Dear colleague,

The energy E₀₀ that governs tunnelling through the depletion layer of your contact is one half of the plasmon energy of a carrier gas whose density equals the doping. For a uniformly doped, fully depleted barrier with band bending E_b, the WKB transmission at the bulk band edge is exp(−E_b/E₀₀), with E₀₀ = (qħ/2)√(N/(mε)) = ħωₚ/2. I derive this below for holes, since your contact is PtSi on boron-doped silicon, and finish with the numbers for a model of that contact.

Premises and conventions

I use SI units, and q is the positive elementary charge. The metal fills x < 0 and the semiconductor fills x > 0, and the structure is uniform along the interface. All energies are hole energies: they increase downward on an electron band diagram, and their zero is the valence-band edge in the neutral bulk. The energy of a hole at the local band edge is then U(x) = qψ(x), where ψ is the electrostatic potential, taken as zero in the bulk. The band bending is E_b = U(0). It is an energy, and I take it to be positive, so that the interface repels holes.

There are five premises.

(a) The acceptors have density N and are all ionised. Their charge is spread into a continuous, uniform density −qN that extends up to the interface.

(b) The semiconductor, apart from its free holes, is a linear dielectric with a constant permittivity ε = εᵣε₀.

(c) The barrier is fully depleted. There are no holes in a layer 0 < x < W, and beyond it the semiconductor is neutral and free of field. A tunnelling hole moves in the mean electrostatic potential of this charge distribution, with no image-force term.

(d) The holes occupy one isotropic, parabolic, spin-degenerate band of effective mass m. Their envelope function obeys the effective-mass Schrödinger equation with this same mass in the allowed and in the forbidden region, and they cross the barrier without scattering.

(e) By transmission I mean the WKB factor D defined in step 3, which is an exponential with no prefactor.

Step 1. The shape of the barrier

By (a) and (c), the charge density in the depleted layer is −qN. With (b), Poisson's equation there reads d²ψ/dx² = qN/ε. Multiplying by q gives

d²U/dx² = q²N/ε.   (1)

There is no sheet of charge at x = W, so the potential and the field are continuous there. Both vanish in the bulk, which gives U(W) = 0 and dU/dx = 0 at x = W. One integration of (1) gives dU/dx = −(q²N/ε)(W − x), and a second gives

U(x) = q²N(W − x)²/(2ε).   (2)

The condition U(0) = E_b fixes the width:

E_b = q²NW²/(2ε),   or   W = √(2εE_b/(q²N)).   (3)

From here on I use the distance y = W − x, measured from the depletion edge toward the metal. A hole coming from the bulk enters the barrier at y = 0 and reaches the metal at y = W. In this coordinate the barrier is one side of a parabolic well, U = (q²N/ε)y²/2, cut off at the interface. Its curvature q²N/ε does not contain E_b. A change of band bending therefore moves the cut-off along a fixed parabola.

Step 2. The curvature is set by the plasma frequency

Leave the contact aside for a moment and take a slab of the neutral bulk. By (a) and neutrality, its hole density is N. Displace all the holes rigidly by a small distance u, normal to the faces of the slab, while the acceptors stay in place. The interior remains neutral. One face acquires a charge +qNu per unit area, and the opposite face, where acceptors are uncovered, acquires −qNu.

By Gauss's law the field between these two sheets is −qNu/ε, with the sign showing that it points against the displacement. Each hole has charge +q and, by (d), mass m, so its equation of motion is

m d²u/dt² = −(q²N/ε)u.   (4)

This is a harmonic oscillation. Its angular frequency is the plasma frequency at density N,

ωₚ = √(q²N/(mε)),   (5)

and its quantum ħωₚ is the plasmon energy. Throughout this letter ωₚ means the quantity (5), formed with the same m and the same ε as are used for the barrier.

The restoring constant in (4) equals the curvature in (1), because both come from Gauss's law applied to a layer of uncovered acceptors. In the slab that layer has thickness u. In the contact, a hole at position y has a depleted layer of thickness y between itself and the field-free bulk, and it is pushed back with the force q²Ny/ε. Substituting q²N/ε = mωₚ² in (2) and (3) gives

U(y) = mωₚ²y²/2,   E_b = mωₚ²W²/2.   (6)

The plasma frequency thus enters the problem through the static shape of the barrier. The tunnelling itself is elastic by (d), and involves no emission or absorption of a plasmon.

Step 3. The WKB factor

Since U does not vary along the interface, the envelope function separates into a plane wave along the interface, with wave number k∥, and a function F(y). Let E be the total energy of the hole minus the energy ħ²k∥²/(2m) of its motion along the interface. Then F obeys

−(ħ²/(2m))F″ + U(y)F = EF,   (7)

where a prime on F denotes d/dy. A hole at the bulk band edge has k∥ = 0 and E = 0.

In the forbidden region, where U > E, equation (7) can be written as

F″ = κ²F,   with κ(y) = √(2m(U(y) − E))/ħ.   (8)

Put F = exp(−S). Then F″ = (S′² − S″)F, and (8) becomes S′² − S″ = κ². The leading WKB order consists in dropping S″ against S′², which leaves S′ = ±κ. With this solution the dropped term has magnitude |κ′| and the retained one is κ², so the step is consistent where

|κ′| ≪ κ².   (9)

The wave that decays on its way toward the metal has S′ = +κ. Its amplitude falls by the factor exp(−∫κ dy) across the forbidden region, and its squared modulus falls by the square of that factor. For 0 ≤ E ≤ E_b the forbidden region runs from the turning point y₀, where U(y₀) = E, to the interface. The WKB transmission of premise (e) is therefore

D(E) = exp(−θ(E)),   θ(E) = 2∫κ dy from y₀ to W.   (10)

Step 4. The integral at the band edge

Set E = 0. The turning point is then y₀ = 0, so the hole has to cross the whole depleted layer. With (6), the root in (8) is the root of a perfect square:

κ(y) = √(m²ωₚ²y²)/ħ = mωₚy/ħ.   (11)

The decay constant rises linearly from zero at the depletion edge to its largest value at the interface. Its integral is the area of a triangle, κ(W)W/2, and the exponent is twice that area:

θ(0) = (2mωₚ/ħ)∫y dy from 0 to W = mωₚW²/ħ.   (12)

Both this exponent and the band bending are proportional to W². The second relation in (6) gives mW² = 2E_b/ωₚ², and inserting this in (12) removes the width:

θ(0) = 2E_b/(ħωₚ).   (13)

The exponent is the band bending divided by an energy that does not depend on the band bending. Calling that energy E₀₀ and writing out ωₚ from (5), we have the result:

D(0) = exp(−E_b/E₀₀),
E₀₀ = ħωₚ/2 = (qħ/2)√(N/(mε)).   (14)

In this form E₀₀ is an energy, and E₀₀/q is the corresponding voltage. You can trace the linear dependence on E_b to two square roots. The decay constant at the interface, κ(W) = √(2mE_b)/ħ, grows as √E_b. By (3) the width also grows as √E_b, and θ(0) is the product of the two.

Step 5. Holes above the band edge

To place (14) among the transmissions of the other states, take 0 < E < E_b and write s = E/E_b. By (6) the turning point lies at y₀ = W√s. With the variable v = y/W, equation (8) gives κ = (mωₚW/ħ)√(v² − s). Since mωₚW²/ħ = E_b/E₀₀ by (12) and (14), the exponent (10) becomes

θ(E) = (E_b/E₀₀) g(s),   g(s) = 2∫√(v² − s) dv from √s to 1.   (15)

Differentiation shows that v√(v² − s) − s ln(v + √(v² − s)) is an antiderivative of 2√(v² − s). At the upper limit it equals √(1 − s) − s ln(1 + √(1 − s)), and at the lower limit it equals −s ln √s. The difference is

g(s) = √(1 − s) − s ln[(1 + √(1 − s))/√s].   (16)

At the top of the barrier g(1) = 0, so that D = 1. As s tends to zero, s ln s tends to zero and g tends to 1. Equation (14) is therefore also the limit of the transmission as the band edge is approached from above.

Now differentiate the integral in (15) with respect to s. The moving lower limit contributes nothing, because the integrand vanishes there, and what remains is

dg/ds = −∫dv/√(v² − s) from √s to 1 = −ln[(1 + √(1 − s))/√s].   (17)

For 0 < s < 1 the argument of the logarithm exceeds 1, so the derivative is negative. The WKB transmission rises steadily with E, and exp(−E_b/E₀₀) is its smallest value for the holes that arrive from the bulk.

Step 6. The exponent from the wave equation

Step 4 integrated down to y = 0, where κ vanishes and condition (9) cannot be met, so that part of the integral needs a justification. Define a length ℓ and a pure number Λ by

ℓ = √(ħ/(mωₚ)),   Λ = W²/ℓ² = E_b/E₀₀.   (18)

Then (11) reads κ = y/ℓ², and |κ′|/κ² = ℓ²/y². Condition (9) is met for y ≫ ℓ, which covers most of the barrier when Λ ≫ 1. The stretch from y = 0 to y = ℓ contributes 1 to the total exponent Λ.

We can also solve (8) at E = 0 without the WKB step. With η = y/ℓ it becomes d²F/dη² = η²F. Substitute F = √η G(z) with z = η²/2. The chain rule gives

d²F/dη² = η^(5/2) d²G/dz² + 2η^(1/2) dG/dz − (1/4)η^(−3/2) G.

Setting this equal to η^(5/2) G and multiplying by η^(3/2)/4, we obtain

z² d²G/dz² + z dG/dz − (z² + 1/16)G = 0.   (19)

This is the modified Bessel equation of order ν = 1/4. The solution that decays with increasing z is the modified Bessel function of the second kind, K_ν(z). For small z it behaves as (Γ(ν)/2)(2/z)^ν, where Γ is the gamma function, so F tends to the finite value Γ(1/4)/√2 at the depletion edge. At the interface η = √Λ and z = Λ/2. Across the layer, the squared modulus of the decaying solution therefore falls by the factor

R = |F(W)/F(0)|² = 2√Λ [K_ν(Λ/2)]²/Γ(1/4)².   (20)

For large z the function K_ν(z) approaches √(π/(2z)) exp(−z). Hence, for Λ ≫ 1,

R ≈ [2π/Γ(1/4)²] Λ^(−1/2) exp(−Λ).   (21)

The wave equation gives the same exponential as (14), multiplied by a power of Λ. The ratio of −ln R to E_b/E₀₀ tends to 1 as Λ grows, so the region near the depletion edge leaves the characteristic energy unchanged.

The ratio of transmitted to incident current has a prefactor of its own, which is why premise (e) is needed. For E = ħ²k²/(2m) > 0, write the wave in the neutral region y < 0 as A exp(iky) + B exp(−iky). Continuity of F and F′ at y = 0 gives A = (kF − iF′)/(2k), with F and F′ taken at that point. The incident current is ħk|A|²/m. The transmitted current is conserved through the barrier, so it equals (ħ/m) Im(F*F′) at the same point, the star denoting the complex conjugate. Their ratio is

4k Im(F*F′)/|kF − iF′|².   (22)

If the wave leaving into the metal is held at a fixed, nonzero current as k tends to zero, F′ cannot vanish, and (22) goes to zero in proportion to k. The quantity D(0) in (14) is thus the exponential attenuation by the barrier at the band edge, with this threshold factor and the power of Λ left out.

Step 7. Dependence on bias and doping

To use (14) you need E_b in terms of the barrier height and the applied voltage. Let ξ be the Fermi level of the bulk holes on our energy scale, so that ξ > 0 when the Fermi level lies inside the valence band. At temperature T, filling the band of premise (d) with the Fermi–Dirac distribution and requiring neutrality gives

N = N_v (2/√π) ∫√w dw/[1 + exp(w − ξ/(k_BT))] from 0 to ∞,
N_v = 2[mk_BT/(2πħ²)]^(3/2),   (23)

where k_B is Boltzmann's constant and w is the kinetic energy in units of k_BT. This equation fixes ξ.

Let φ_B be the barrier height for holes, meaning the energy from the Fermi level of the metal to the band edge at the interface. I take it to be independent of bias. Let V be the forward bias, positive when the semiconductor is positive with respect to the metal, and let all of it drop across the depleted layer. On the hole energy scale the Fermi level of the metal then lies at ξ − qV, and the top of the barrier lies φ_B above that:

E_b = φ_B + ξ − qV.   (24)

Neither ξ nor E₀₀ depends on V. As long as E_b stays positive, (14) and (24) give

d ln D(0)/dV = q/E₀₀ = 2q/(ħωₚ).   (25)

The band-edge transmission therefore rises tenfold for each increase of the forward bias by (E₀₀/q) ln 10.

At fixed band bending, the exponent in (14) is proportional to √(mε/N). Multiplying the doping by four doubles the plasmon energy, halves the width and halves the exponent, so that D(0) is replaced by its square root. If you compare samples at fixed φ_B and V instead, E_b also changes with N through ξ, as (23) and (24) prescribe.

Numerical illustration

Take silicon doped with boron at N = 5 × 10¹⁹ cm⁻³ under PtSi, at T = 300 K and zero bias. For εᵣ I use the compiled static dielectric constant of silicon, 11.7 (Ioffe Institute). The hole band has an assumed mass of 0.3 times the free-electron mass. The PtSi is the metal of the model and is represented by an assumed barrier height φ_B = 0.25 eV. The numbers that follow belong to the model defined by these two assumed parameters and premises (a) to (e).

Equation (5) gives ωₚ = 2.13 × 10¹⁴ rad/s. The plasmon energy is ħωₚ = 140.1 meV, and the characteristic energy is half of it:

E₀₀ = 70.1 meV.

In (23) the effective density of states is N_v = 4.12 × 10¹⁸ cm⁻³, and the solution is ξ = 0.161 eV, so the Fermi level lies inside the band. By (24) the band bending is E_b = 0.411 eV. Equation (3) gives a depletion width W = 3.26 nm, and (18) gives ℓ = 1.35 nm. The exponent is Λ = E_b/E₀₀ = 5.87, and the WKB transmission at the bulk band edge is

D(0) = 0.00282.

For the decaying solution of the wave equation, (20) gives R = 5.26 × 10⁻⁴. The large-Λ form (21), which is D(0) multiplied by the prefactor 0.197, gives 5.56 × 10⁻⁴ and agrees with that value to within a tenth.

Does the wave equation follow the same characteristic energy as the WKB factor when the band bending changes? The plot shows D(0), R and the large-Λ form (21) against E_b, with N held at 5 × 10¹⁹ cm⁻³, so that E₀₀ = 70.1 meV, and with the zero-bias value E_b = 0.411 eV marked. As E_b grows, R approaches (21) and, on the logarithmic scale, runs below the straight line of D(0) and nearly parallel to it: the two share the exponential exp(−E_b/E₀₀) and differ by a slowly varying prefactor.

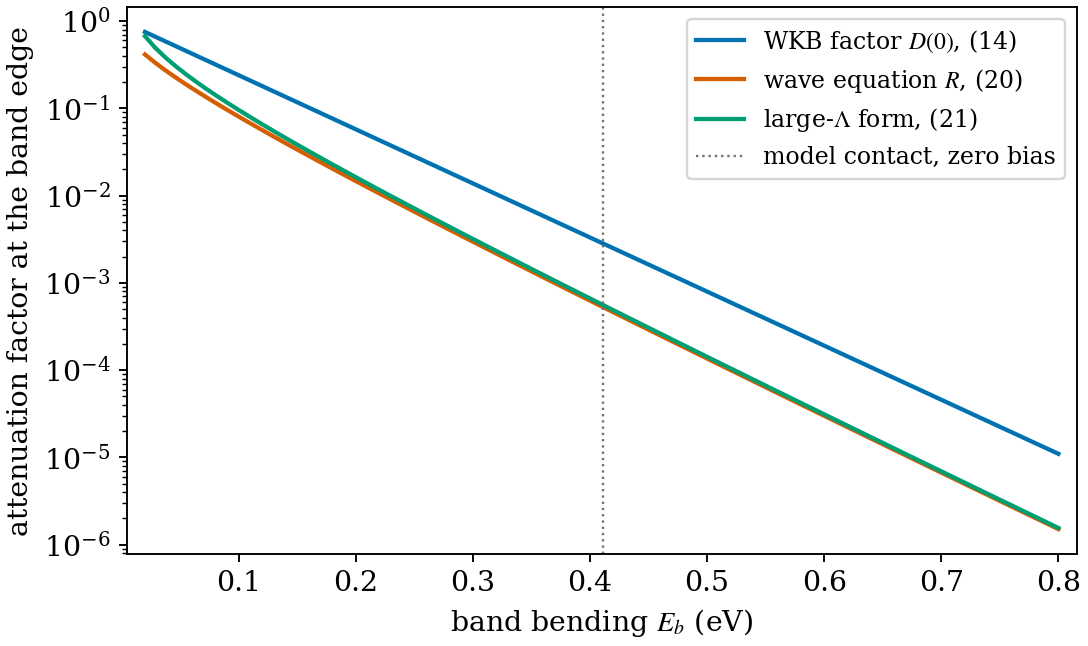

A hole at the Fermi level with k∥ = 0 has s = ξ/E_b = 0.392. For it, (16) gives g = 0.370 and (15) gives D = 0.114, larger than the band-edge value as (17) requires. Finally, by (25), a forward bias of 161 mV, which leaves the band bending positive, raises the band-edge transmission of the model contact tenfold.